# Fastest clean of a shadow frame under a temperature ceiling

## Problem

An aluminium shadow frame, treated as a flat plate of thickness $d$, carries a uniform film of amorphous silicon of thickness $h$ on one face. Fluorine atoms remove the film by the reaction $\mathrm{Si}+4\,\mathrm{F}\to\mathrm{SiF_4}$, and the heat of this reaction warms the frame. The frame loses heat to a sink held at the temperature $T_0$. Its longest side has the length $L$ at $T_0$ and may grow by no more than $\Delta L$ in its mount, which puts a ceiling on the temperature of the frame. The film is to be removed in the shortest time that respects this ceiling.

### Data

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Film thickness | $h$ | 20 µm | given |
| Frame thickness | $d$ | 5 mm | given |
| Length of the longest side | $L$ | 2 m | given |
| Permitted growth of that side | $\Delta L$ | 3 mm | given |
| Sink temperature | $T_0$ | 293 K | given |
| Linear expansion coefficient of Al | $\alpha$ | 23.1 ppm/K | compiled value at $T_0$ (Kaye and Laby Online, NPL) |
| Si atoms per film volume | $n$ | 5 × 10²² cm⁻³ | assumed |
| Heat released per Si atom removed | $q$ | 20 eV | assumed |
| Heat capacity per frame volume | $c$ | 2.4 J/(cm³ K) | assumed |
| Cooling coefficient | $H$ | 50 W/(m² K) | assumed |
| Largest removal rate | $R_m$ | 50 nm/s | assumed |

The assumed parameters define a model film on a model frame, and the times and rates found below belong to that model.

### Conventions and premises

Time $t$ is counted from the start of the clean. The removal rate $R(t)$ is the film thickness removed per unit time, and $x(t)=\int_0^t R(s)\,ds$ is the thickness removed so far. The temperature rise of the frame is $\theta=T-T_0$. Heat flows and stored heat are counted per unit area of the coated face, and released heat is positive.

1. Frame and film share one uniform temperature, and the clean starts at $\theta(0)=0$.
2. The areal heat capacity $C$ is that of the frame, with the heat capacity of the film set to zero.
3. All the heat of reaction enters the frame, and there is no other heat source.
4. The frame loses the heat flux $H\theta$ to the sink.
5. The rate is uniform over the face. At any temperature it can be set, without delay, to any value in $0\le R\le R_m$. A *schedule* is a piecewise continuous function $R(t)$ within these bounds.
6. The parameters $n$, $q$, $c$, $H$ and $\alpha$ are constants.

A schedule is called *admissible* if $\theta(t)\le D$ throughout the clean, where $D$ is the permitted rise.

### Questions

- **(a)** Find $D$, the heat $Q$ per film volume and the areal heat capacity $C$. Is a clean run at $R_m$ from start to finish admissible?
- **(b)** Derive the fastest admissible schedule and its duration, and prove that no other admissible schedule is as fast.
- **(c)** Evaluate this schedule and account for all the heat released.
- **(d)** Find the fastest admissible clean at a single constant rate.
- **(e)** Let the rate be restricted to the two values $0$ and $R_m$. The supply is switched off whenever $\theta$ reaches $D$, and on again when $\theta$ has fallen by $\delta$ = 10 K. How long does the clean take?
- **(f)** Which shortens the fastest clean most: doubling $R_m$, doubling $C$ or doubling $H$?

## Solution

### (a) The ceiling and the heat balance

A rise $\theta$ lengthens the side by $\alpha L\theta$. Setting this equal to $\Delta L$ gives the permitted rise:

$D=\Delta L/(\alpha L)$ = 3 mm / (23.1 ppm/K × 2 m) = 64.9 K.

The ceiling is therefore $T_0+D$ = 358 K. The heat per film volume and the areal heat capacity are

$Q=nq$ = 5 × 10²² cm⁻³ × 20 eV = 1.60 × 10¹¹ J/m³,

$C=cd$ = 2.4 J/(cm³ K) × 5 mm = 12 kJ/(m² K).

In a time $dt$ a layer of thickness $R\,dt$ is removed and releases the heat $QR\,dt$ per unit area. The sink takes $H\theta\,dt$, and the remainder raises the temperature by $d\theta$. Conservation of energy gives

$$C\,\frac{d\theta}{dt}=QR-H\theta . \tag{1}$$

Each term is a heat flux; for the source term the units are (J/m³)(m/s) = W/m². The ratio of $C$ to $H$ is the thermal time constant,

$\tau=C/H$ = 12 kJ/(m² K) / (50 W/(m² K)) = 240 s.

Multiplying (1) by $e^{t/\tau}/C$ turns it into $d(\theta e^{t/\tau})/dt=(Q/C)\,R\,e^{t/\tau}$. Integration from $\theta(0)=0$ gives the rise for any schedule:

$$\theta(t)=\frac{Q}{C}\int_0^t R(s)\,e^{-(t-s)/\tau}\,ds . \tag{2}$$

For a constant rate the integral is $R\tau(1-e^{-t/\tau})$, and since $\tau/C=1/H$,

$$\theta(t)=\frac{QR}{H}\left(1-e^{-t/\tau}\right). \tag{3}$$

At the largest rate the heat flux is $QR_m$ = 8.01 kW/m², and the rise tends to

$\theta_m=QR_m/H$ = 8.01 kW/m² / (50 W/(m² K)) = 160 K.

This exceeds $D$, so the frame reaches the ceiling if the film lasts long enough. A clean at $R_m$ throughout would take $h/R_m$ = 400 s, and by (3) it would end at a rise of 130 K. That is above the permitted 64.9 K, so **the clean at full rate is not admissible**.

### (b) The fastest schedule

We take $D<\theta_m$, that is $D<QR_m/H$, as found in (a). We first construct a candidate schedule and then compare it with every admissible one.

**First stage: full rate.** The candidate runs at $R_m$ until the frame reaches the ceiling at a time $t_1$. By (3), $\theta_m(1-e^{-t_1/\tau})=D$, so that $e^{-t_1/\tau}=1-D/\theta_m$ and

$$t_1=-\frac{C}{H}\,\ln\!\left(1-\frac{HD}{QR_m}\right). \tag{4}$$

The condition $D<QR_m/H$ puts the argument of the logarithm between 0 and 1, so $t_1$ is finite and positive. The thickness removed in this stage is $h_1=R_mt_1$.

**Second stage: holding the ceiling.** From $t_1$ on, the candidate keeps $\theta=D$. Putting $d\theta/dt=0$ and $\theta=D$ into (1) gives the holding rate

$$R_h=\frac{HD}{Q}. \tag{5}$$

The same condition gives $R_h<R_m$, so this rate is allowed by premise 5. Marking the candidate with a star, and continuing it for all $t$ as if the film had no end, we have

$$\theta^*(t)=\min\left[\theta_m\left(1-e^{-t/\tau}\right),\,D\right],$$

$$x^*(t)=\begin{cases}R_mt, & t\le t_1,\\ h_1+R_h\,(t-t_1), & t>t_1.\end{cases}$$

**No admissible schedule is hotter than the candidate.** The exponential weight in (2) is positive and $R(s)\le R_m$, so every schedule obeys $\theta(t)\le\theta_m(1-e^{-t/\tau})$. An admissible schedule also obeys $\theta(t)\le D$. It therefore lies at or below the smaller of the two bounds, which means $\theta(t)\le\theta^*(t)$ at every instant of the clean.

**No admissible schedule is ahead of the candidate.** Integrating (1) from $0$ to $t$ gives

$$Q\,x(t)=C\,\theta(t)+H\int_0^t\theta(s)\,ds . \tag{6}$$

The heat released up to the time $t$ is thus the heat stored in the frame plus the heat passed to the sink. Writing (6) for the candidate and for any admissible schedule, and subtracting, we get

$$Q\left[x^*(t)-x(t)\right]=C\left[\theta^*(t)-\theta(t)\right]+H\int_0^t\left[\theta^*(s)-\theta(s)\right]ds\;\ge\;0 . \tag{7}$$

Let the schedule finish at the time $t_f$, so that $x(t_f)=h$. By (7), $x^*(t_f)\ge h$. Since $x^*$ increases strictly, the candidate reaches $h$ at a time $t^*\le t_f$.

**No other schedule ties.** If $t_f=t^*$, the left side of (7) vanishes at that time. Both terms on the right are non-negative, so each vanishes. The integrand $\theta^*-\theta$ is continuous and non-negative, and its integral is zero, so $\theta=\theta^*$ during the whole clean. Equation (1) then gives the same rate for both schedules, apart from its values at isolated switching instants. In particular, a schedule that runs below $R_m$ for a while at the start, to keep the frame cool, finishes later than the candidate.

**Result.** Under premises 1 to 6, with $D<QR_m/H$ and $h>R_mt_1$, the fastest admissible clean runs at $R_m$ until the time $t_1$ of (4) and then at the rate $R_h$ of (5). Solving $x^*(t^*)=h$ gives its duration:

$$\boxed{\,t^*=t_1+\frac{h-R_mt_1}{R_h}\,} \tag{8}$$

If $h\le R_mt_1$, the film is gone by the end of the first stage and $t^*=h/R_m$. If $D\ge QR_m/H$, equation (3) stays below the ceiling at all times, and again $t^*=h/R_m$.

### (c) Numbers and heat account

At the ceiling the sink takes the flux $HD$ = 50 W/(m² K) × 64.9 K = 3.25 kW/m². The holding rate is

$R_h=HD/Q$ = 3.25 kW/m² / (1.60 × 10¹¹ J/m³) = 20.3 nm/s.

The ratio of the two rates is the pure number

$r=R_h/R_m=HD/(QR_m)$ = 20.3 nm/s / (50 nm/s) = 0.405.

By (4), the first stage lasts

$t_1=-\tau\ln(1-r)$ = 240 s × 0.520 = 125 s,

and it removes $h_1=R_mt_1$ = 6.24 µm. This is less than $h$, so (8) applies. The second stage lasts

$t_2=(h-h_1)/R_h$ = 13.76 µm / (20.26 nm/s) = 679 s.

The fastest clean therefore takes

$t^*=t_1+t_2$ = 125 s + 679 s = **804 s**.

The first stage takes 15.5 % of the time and removes 31.2 % of the film. By (8), each further micrometre of film adds 49.3 s to the clean. Because the reaction uses four F atoms per Si atom, the film consumes the fluorine flux $4nR$. This flux is 1.00 × 10²² atoms/(m² s) in the first stage and 4.05 × 10²¹ atoms/(m² s) in the second.

Equation (6), taken at $t_1$ and at $t^*$, divides the released heat into three parts:

| Part | Expression | Heat per area (MJ/m²) |
|---|---|---|
| Stored in the frame during the first stage | $CD$ | 0.779 |
| Passed to the sink during the first stage | $Qh_1-CD$ | 0.220 |
| Passed to the sink during the second stage | $HDt_2$ | 2.205 |
| Total released | $Qh$ | 3.204 |

The stored heat does not change during the second stage, so all the heat released in that stage goes to the sink.

### (d) The fastest clean at one constant rate

A constant rate $R$ removes the film in the time $t_f=h/R$. By (3) the rise grows throughout, so it is largest at the end. Define the scaled duration $u=t_f/\tau$ and the ratio $a=Qh/(CD)$ of the released heat to the heat that the frame may store:

$a$ = 3.204 MJ/m² / (0.7792 MJ/m²) = 4.11.

Substituting $R=h/t_f$ and $Ht_f=Cu$ into (3) gives the final rise,

$$\frac{\theta(t_f)}{D}=a\,\frac{1-e^{-u}}{u}.$$

The factor $(1-e^{-u})/u$ equals $\int_0^1e^{-uv}\,dv$, so it falls strictly from 1 to 0 as $u$ grows from zero. For $a>1$ there is then one positive value $u_c$ at which the final rise equals $D$, and shorter cleans at constant rate break the ceiling. This value obeys $u_c=a(1-e^{-u_c})$, which can be rearranged to

$$(u_c-a)\,e^{u_c-a}=-a\,e^{-a}.$$

The equation $we^w=-ae^{-a}$ has two real roots. The root $w=-a$ gives $u_c=0$ and was introduced by multiplying through by $u_c$. The other root lies above $-1$ and is given by the principal branch $W_0$ of the Lambert function. Hence

$$t_c=\tau u_c=\tau\left[a+W_0\!\left(-a\,e^{-a}\right)\right]. \tag{9}$$

With the value of $a$ above, $t_c$ = 240 s × 4.04 = **970 s**. The rate is $h/t_c$ = 20.6 nm/s, which is below $R_m$ and therefore allowed. This clean takes 20.6 % longer than the two-stage clean.

Both cleans end at $\theta=D$, so by (6) both pass the same heat $Qh-CD$ to the sink. Their durations are therefore inversely proportional to their time-averaged rises $\bar\theta$:

$$t_f=\frac{Qh-CD}{H\bar\theta}.$$

The average rise is 60.3 K for the two-stage clean and 50.0 K for the constant-rate clean. The two-stage clean is faster because its frame is warmer on average and so loses heat at a higher average flux.

### (e) Switching between zero and full rate

The switched clean has the same first stage as before and reaches the ceiling at $t_1$. During a pause, (1) with $R=0$ gives $\theta=De^{-t'/\tau}$, where $t'$ is counted from the start of the pause. The rise has fallen to $D-\delta$ after

$$t_{\mathrm{off}}=\tau\ln\frac{D}{D-\delta}. \tag{10}$$

During the burst that follows, (1) with $R=R_m$ gives $\theta=\theta_m-(\theta_m-D+\delta)\,e^{-t''/\tau}$, where $t''$ is counted from the start of the burst. The rise is back at $D$ after

$$t_{\mathrm{on}}=\tau\ln\frac{\theta_m-D+\delta}{\theta_m-D}. \tag{11}$$

For $\delta$ = 10 K these times are $t_{\mathrm{off}}$ = 40.1 s and $t_{\mathrm{on}}$ = 24.0 s. A complete burst removes $R_mt_{\mathrm{on}}$ = 1.20 µm. The film left after the first stage corresponds to

$(h-h_1)/(R_mt_{\mathrm{on}})$ = 13.76 µm / (1.198 µm) = 11.5

complete bursts. Rounding up gives $N$ = 12 bursts, the last of them cut short when the film is gone. One pause precedes each burst. The time spent at full rate, including the first stage, is $h/R_m$, so the switched clean takes

$t_p=h/R_m+N\,t_{\mathrm{off}}$ = 400 s + 12 × 40.14 s = **882 s**.

This is 9.67 % longer than the two-stage clean and shorter than the constant-rate clean of (d).

Over one complete cycle of pause and burst the mean rate is

$\bar R=R_m\,t_{\mathrm{on}}/(t_{\mathrm{on}}+t_{\mathrm{off}})$ = 18.7 nm/s.

The stored heat is the same at both ends of a cycle, so integrating (1) over the cycle shows that $Q\bar R$ equals $H$ times the mean rise in that cycle. The mean rise is below $D$, and so $\bar R<R_h$. To first order in $\delta$, equations (10) and (11) give $t_{\mathrm{off}}=\tau\delta/D$ and $t_{\mathrm{on}}=\tau\delta/(\theta_m-D)$. As $\delta\to0$, the fraction of a cycle spent at full rate therefore tends to $D/\theta_m=r$, and $\bar R$ tends to $R_h$.

### (f) Changing the rate, the heat capacity or the cooling

Putting $t_1=-\tau\ln(1-r)$ and $R_m=R_h/r$ into (8) and collecting the terms in $t_1$ gives

$$t^*=\frac{h}{R_h}-\tau\,g(r),\qquad g(r)=-\frac{1-r}{r}\,\ln(1-r). \tag{12}$$

The first term, 987 s, is the duration of a clean run at the holding rate from the start. The second term, 183 s, is the time saved by the first stage. For $0<r<1$ the logarithmic series gives $-\ln(1-r)/r=\sum_{k=0}^{\infty}r^k/(k+1)$. Multiplying it by $1-r$ and collecting equal powers yields

$$g(r)=1-\sum_{k=1}^{\infty}\frac{r^k}{k(k+1)} .$$

Thus $g$ falls strictly as $r$ grows, and it tends to 1 as $r\to0$. For the present data $g$ = 0.763.

**A higher rate.** Raising $R_m$ lowers $r$ and leaves $R_h$ and $\tau$ unchanged. The thickness removed in the first stage is $h_1=(CD/Q)\,[-\ln(1-r)/r]$, which by the logarithmic series decreases with decreasing $r$, towards $CD/Q$ = 4.86 µm. The condition $h>h_1$ therefore continues to hold, and (12) applies to every higher rate. Since $g<1$,

$$t^*>\frac{h}{R_h}-\tau=\frac{Qh-CD}{HD}. \tag{13}$$

The right side is the time needed to pass the heat that cannot be stored to the sink at the largest permitted flux. It equals 747 s and is approached as $R_m\to\infty$. No increase of $R_m$ can therefore save more than 57.0 s.

**A larger heat capacity.** Doubling the frame thickness at fixed $H$ doubles $C$ and $\tau$ and leaves $D$, $R_h$ and $r$ unchanged. As long as $h>h_1$, the saving $\tau g$ in (12) doubles.

**Stronger cooling.** Doubling $H$ doubles $R_h$ and $r$ and halves $\tau$. It halves the first term of (12), which is the term that grows with the film thickness.

Each of the three changes keeps $r<1$ and $h_1<h$, so (4), (5) and (8) apply in every row of the table.

| Case | $R_h$ (nm/s) | $t_1$ (s) | $h_1$ (µm) | $t^*$ (s) | Time saved (s) |
|---|---|---|---|---|---|
| Original data | 20.3 | 125 | 6.24 | 804 | 0 |
| $R_m$ doubled | 20.3 | 54.3 | 5.43 | 773 | 31 |
| $C$ doubled | 20.3 | 249 | 12.5 | 621 | 183 |
| $H$ doubled | 40.5 | 200 | 9.98 | 447 | 357 |

For this model frame, **doubling the cooling coefficient shortens the clean most**, from 804 s to 447 s. Doubling the heat capacity comes second, and it saves more time than any increase of the largest removal rate can.

The largest removal rate $R_m$ is varied in the figure, which shows $t^*$ at fixed $h$ = 20 µm and $D$ = 64.9 K for the original frame and for $C$ or $H$ doubled. At low rates the frame stays below the ceiling and all three curves follow $h/R_m$; once the ceiling is reached during the clean, each leaves that line and levels off. The original curve only approaches the bound (13) of 747 s, while the other two already lie below it at $R_m$ = 50 nm/s.

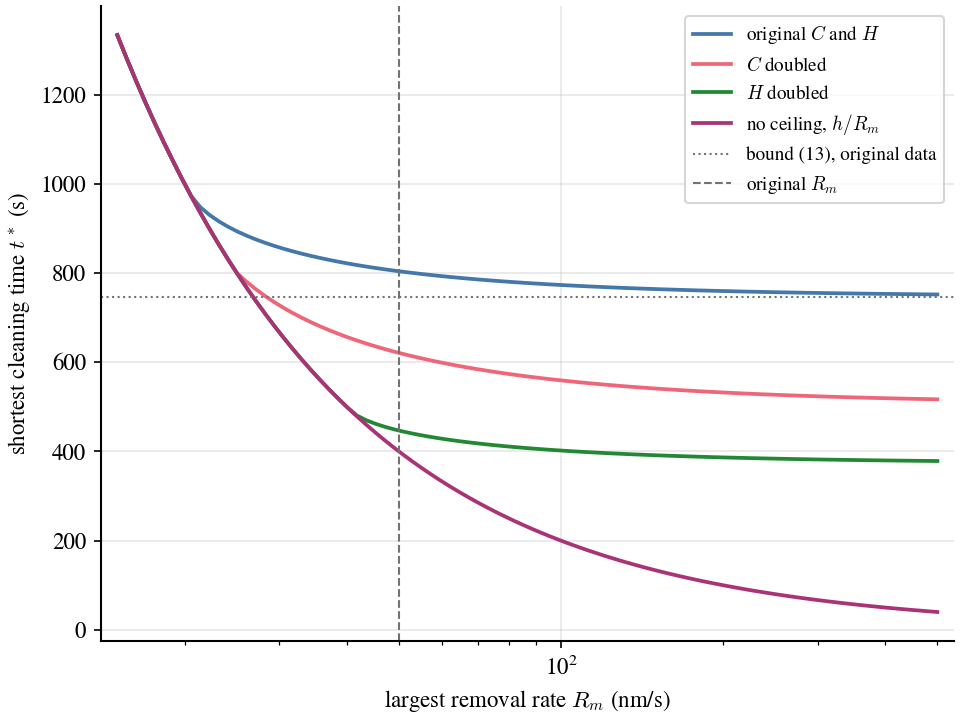

